# Surface-step energy as a shift of the half-loop core parameter

## Statement

A semicircular dislocation half-loop of radius $R$ has the line energy $KR\ln(\alpha R/b)$. Here $b$ is the magnitude of the Burgers vector, $K$ an energy per length and $\alpha$ the dimensionless core parameter. Where the loop's glide plane meets the surface, slip creates or removes a step of length $2R$ and energy $g_s>0$ per length. Let $s=+1$ denote creation, $s=-1$ removal and $s=0$ the reference without step energy. Then, for every $R>0$,

$$KR\ln\frac{\alpha R}{b}+2s\,g_sR=KR\ln\frac{\alpha_sR}{b},\qquad \alpha_s=\alpha\,e^{2s g_s/K}. \tag{1}$$

Let $\tau>0$ be the resolved shear stress that drives the loop, and define the length $\rho=K/(\pi\tau b)$. If $\alpha_{-}\rho/b>e/2$, each of the three cases has a positive nucleation barrier

$$E^*_s=\frac{K\rho}{2}\,y_s(y_s-2),\qquad y_s-\ln y_s=1+\ln\frac{\alpha_s\rho}{b},\qquad y_s>2, \tag{2}$$

at the critical radius $R^*_s=\rho y_s$. Step creation raises the barrier and step removal lowers it, with

$$E^*_0-E^*_-<2g_sR^*_0<E^*_+-E^*_0. \tag{3}$$

## Premises and conventions

1. The film is a cubic crystal with a free (001) surface and carries a uniform equal-biaxial stress $\sigma>0$ (tension). The loop glides on a {111} plane, its Burgers vector lies in that plane along a ⟨110⟩ direction, and its diameter $2R$ lies in the surface.
2. The loop lies entirely inside the film. Its self-energy is that of a homogeneous, elastically isotropic half-space with shear modulus $\mu$ and Poisson ratio $\nu$. A line element whose direction makes the angle $\beta$ with the Burgers vector has the energy per length
$$\frac{\mu b^2}{4\pi}\left(\cos^2\beta+\frac{\sin^2\beta}{1-\nu}\right)\ln\frac{\alpha R}{b}.$$
The constant $\alpha$ contains the core energy and the effect of the free surface on the self-energy, and is independent of $R$.
3. The step energy is proportional to the step length, and $g_s$ is independent of $R$ and $\tau$. In the removal case a straight step of the same height, the same energy per length and the opposite sense lies along the whole diameter before slip.
4. The loop energy $E$ is counted from the state without a loop. It consists of the line energy, the step energy and the work term of the film stress.

## Proof

### Line energy

Along the semicircle, $\beta$ sweeps an interval of length $\pi$, and the line element is $R\,d\beta$. Over any such interval the integrals of $\cos^2\beta$ and $\sin^2\beta$ both equal $\pi/2$. The line energy is therefore $KR\ln(\alpha R/b)$ with

$$K=\frac{\mu b^2}{4\pi}\,\frac{\pi}{2}\left(1+\frac{1}{1-\nu}\right)=\frac{\mu b^2(2-\nu)}{8(1-\nu)}. \tag{4}$$

### Driving stress and step

Let $z$ be the surface normal, $\mathbf n$ the unit normal of the glide plane and $\hat{\mathbf b}$ the unit vector along the Burgers vector. The stress tensor is $\sigma(\mathbf 1-\hat{\mathbf z}\hat{\mathbf z})$. Because $\mathbf n\cdot\hat{\mathbf b}=0$, the resolved shear stress is

$$\mathbf n\cdot\sigma(\mathbf 1-\hat{\mathbf z}\hat{\mathbf z})\cdot\hat{\mathbf b}=-\sigma n_z\hat b_z.$$

It vanishes if $\hat b_z=0$. A loop driven by the biaxial stress thus has a Burgers vector with a component normal to the surface, and its slip offsets the surface by $b|\hat b_z|$ along the diameter. For the driven ⟨110⟩ directions, $|n_z|=1/\sqrt3$ and $|\hat b_z|=1/\sqrt2$. With the sense of slip chosen so that the stress does positive work,

$$\tau=\frac{\sigma}{\sqrt6}. \tag{5}$$

On a flat surface this slip creates a step of length $2R$ and adds $2g_sR$. If the opposite step of premise 3 is present, slip flattens the surface along the diameter and adds $-2g_sR$. Both cases are covered by $2s\,g_sR$.

### Absorption of the step term

The step term is linear in $R$, as is the prefactor of the logarithm. Hence

$$2s\,g_sR=KR\cdot\frac{2s\,g_s}{K}=KR\ln e^{2s g_s/K}.$$

Adding this to $KR\ln(\alpha R/b)$ and combining the logarithms gives equation (1). The replacement is unique: if $KR\ln(\alpha'R/b)$ is to equal the left side of (1) at some $R>0$, division by $KR$ gives $\ln\alpha'=\ln\alpha+2s\,g_s/K$. This value contains neither $R$ nor $\tau$, so the whole energy curve is reproduced at every stress.

### Critical radius

The slipped area is $\pi R^2/2$, so the stress contributes $-\tau b\pi R^2/2=-KR^2/(2\rho)$. To follow the barrier continuously, replace $s\,g_s$ by a variable $g$ between $-g_s$ and $g_s$, and write $\alpha_g=\alpha e^{2g/K}$. The total energy is

$$E(R,g)=KR\ln\frac{\alpha_gR}{b}-\frac{KR^2}{2\rho}. \tag{6}$$

Its derivative is

$$\frac{\partial E}{\partial R}=K\left(\ln\frac{\alpha_gR}{b}+1-\frac{R}{\rho}\right).$$

Setting it to zero and writing $R=\rho y$ yields

$$y-\ln y=1+\ln\frac{\alpha_g\rho}{b}. \tag{7}$$

The left side falls on $0<y<1$, has its minimum 1 at $y=1$, and rises without bound for $y>1$. It also grows without bound as $y\to0$. If $\alpha_g\rho/b>1$, equation (7) therefore has one root on each side of $y=1$. The second derivative at a root is

$$\frac{\partial^2E}{\partial R^2}=\frac K\rho\left(\frac1y-1\right),$$

which is positive at the smaller root and negative at the larger one. The larger root is the energy maximum and defines $R^*=\rho y$.

### Barrier height

At the maximum, the stationarity condition gives $\ln(\alpha_gR^*/b)=y-1$. Insertion in (6) gives

$$E^*=K\rho y(y-1)-\frac{K\rho y^2}{2}=\frac{K\rho}{2}y(y-2).$$

This is positive exactly when $y>2$. Since the left side of (7) rises for $y>1$, the condition $y>2$ is equivalent to

$$1+\ln\frac{\alpha_g\rho}{b}>2-\ln2,\qquad\text{or}\qquad \frac{\alpha_g\rho}{b}>\frac e2.$$

The factor $\alpha_g$ increases with $g$. The condition $\alpha_-\rho/b>e/2$ therefore secures a positive barrier over the whole interval $-g_s\le g\le g_s$, which proves (2).

### Direction and size of the shift

Differentiate $E^*(g)=E(R^*(g),g)$. The contribution from the change of $R^*$ vanishes because $\partial E/\partial R=0$ there. Since $\ln\alpha_g=\ln\alpha+2g/K$, the remaining term is

$$\frac{dE^*}{dg}=2R^*>0. \tag{8}$$

The barrier thus rises for creation and falls for removal. Differentiating (7) gives $(1-1/y)\,dy=(2/K)\,dg$, and therefore

$$\frac{dR^*}{dg}=\frac{2\rho}{K}\,\frac{y}{y-1}>0.$$

The critical radius grows with $g$. Integrating (8) from 0 to $g_s$ gives

$$E^*_+-E^*_0=2\int_0^{g_s}R^*(g)\,dg>2g_sR^*_0.$$

Integrating from $-g_s$ to 0 gives a value smaller than $2g_sR^*_0$ for $E^*_0-E^*_-$. These two inequalities are (3). ∎

## Consequence for fitted parameters

With $K$ and $b$ fixed, the energies of step-creating loops contain $\alpha$ and $g_s$ through the single combination $\alpha_+$. Barriers of such loops, taken at any set of stresses, therefore cannot separate the two parameters. If $\alpha_+$ and $\alpha_-$ are both known for loops with the same $K$, $b$ and $\alpha$, equation (1) gives

$$\alpha=\sqrt{\alpha_+\alpha_-},\qquad g_s=\frac K4\ln\frac{\alpha_+}{\alpha_-}.$$

## Numerical illustration: tensile Si on relaxed Si$_{0.7}$Ge$_{0.3}$

Consider a Si film of given thickness 20 nm. The elastic constants are compiled values for Si by Oses (2018): $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The model further uses an assumed in-plane tensile strain $\varepsilon=$ 0.012, an assumed Burgers vector magnitude $b=$ 0.38 nm, an assumed core parameter $\alpha=$ 2 and an assumed step energy $g_s=$ 0.5 eV/nm. The resulting barriers are those of this model.

**Stress.** The free surface requires $\sigma_{zz}=0$, hence $\varepsilon_{zz}=-2(C_{12}/C_{11})\varepsilon$. The in-plane stress is

$$\sigma=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)\varepsilon,$$

which gives $\sigma=$ 2.16 GPa and, by (5), $\tau=$ 0.883 GPa.

**Line-energy coefficient.** The isotropic moduli of premise 2 are taken as Voigt averages:

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad B=\frac{C_{11}+2C_{12}}{3},\qquad \nu=\frac{3B-2\mu}{2(3B+\mu)}.$$

They give $\mu=$ 68.0 GPa and $\nu=$ 0.218. Equation (4) then yields $K=$ 17.5 eV/nm, and the length $\rho$ is 2.65 nm.

**Core parameters and barriers.** The exponent $2g_s/K$ is 0.0573. Solving (7) for its larger root in each case gives:

| Case | $\alpha_s$ | $R^*_s$ (nm) | $E^*_s$ (eV) |
|---|---:|---:|---:|
| Step created | 2.12 | 14.3 | 420.88 |
| No step energy | 2 | 14.1 | 406.70 |
| Step removed | 1.89 | 13.9 | 392.70 |

The smallest value of $\alpha_s\rho/b$ is 13.2, which exceeds $e/2$, so the barrier condition is met. The glide plane has $|n_z|=1/\sqrt3$, so a semicircle reaches the depth $\sqrt{2/3}\,R$. For the largest critical radius this depth is 11.7 nm, less than the film thickness, as premise 2 requires.

Step creation raises the barrier by 14.18 eV, and step removal lowers it by 13.99 eV. The linear estimate $2g_sR^*_0=$ 14.09 eV lies between these two shifts, in agreement with (3).

The plot below shows the loop energy $E$ near its maximum as a function of $R$ for the three cases, with $\varepsilon=$ 0.012, $b=$ 0.38 nm, $\alpha=$ 2 and $g_s=$ 0.5 eV/nm held fixed. The step term moves the whole curve up or down by $2g_sR$, while the maximum stays close to $R^*_0$.

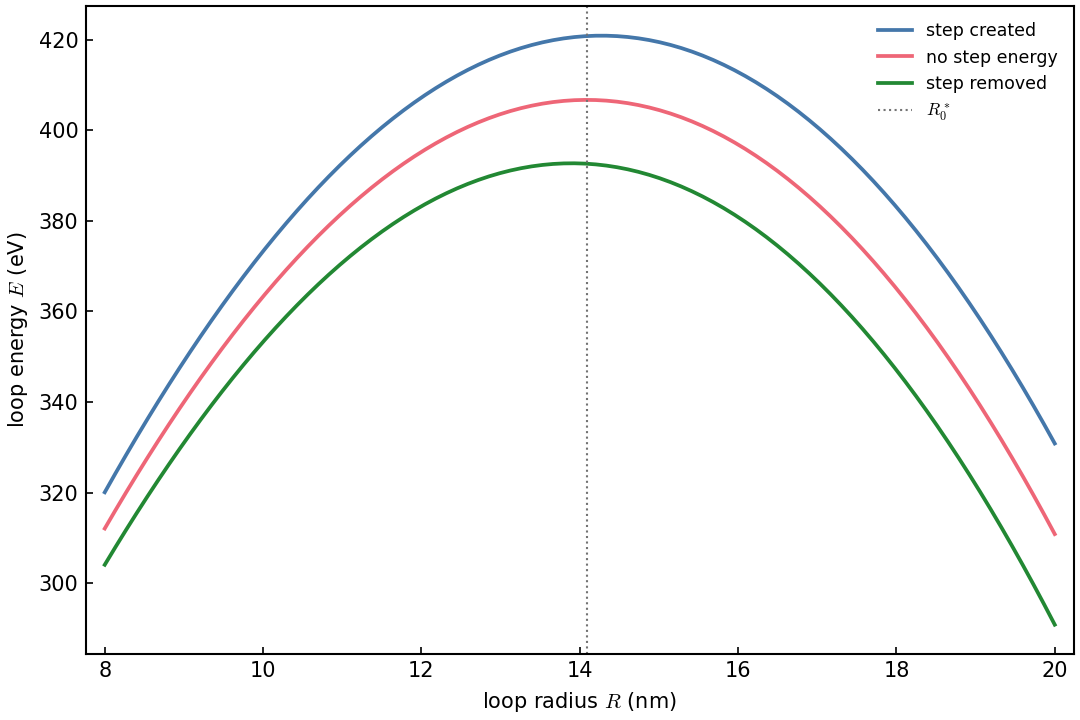

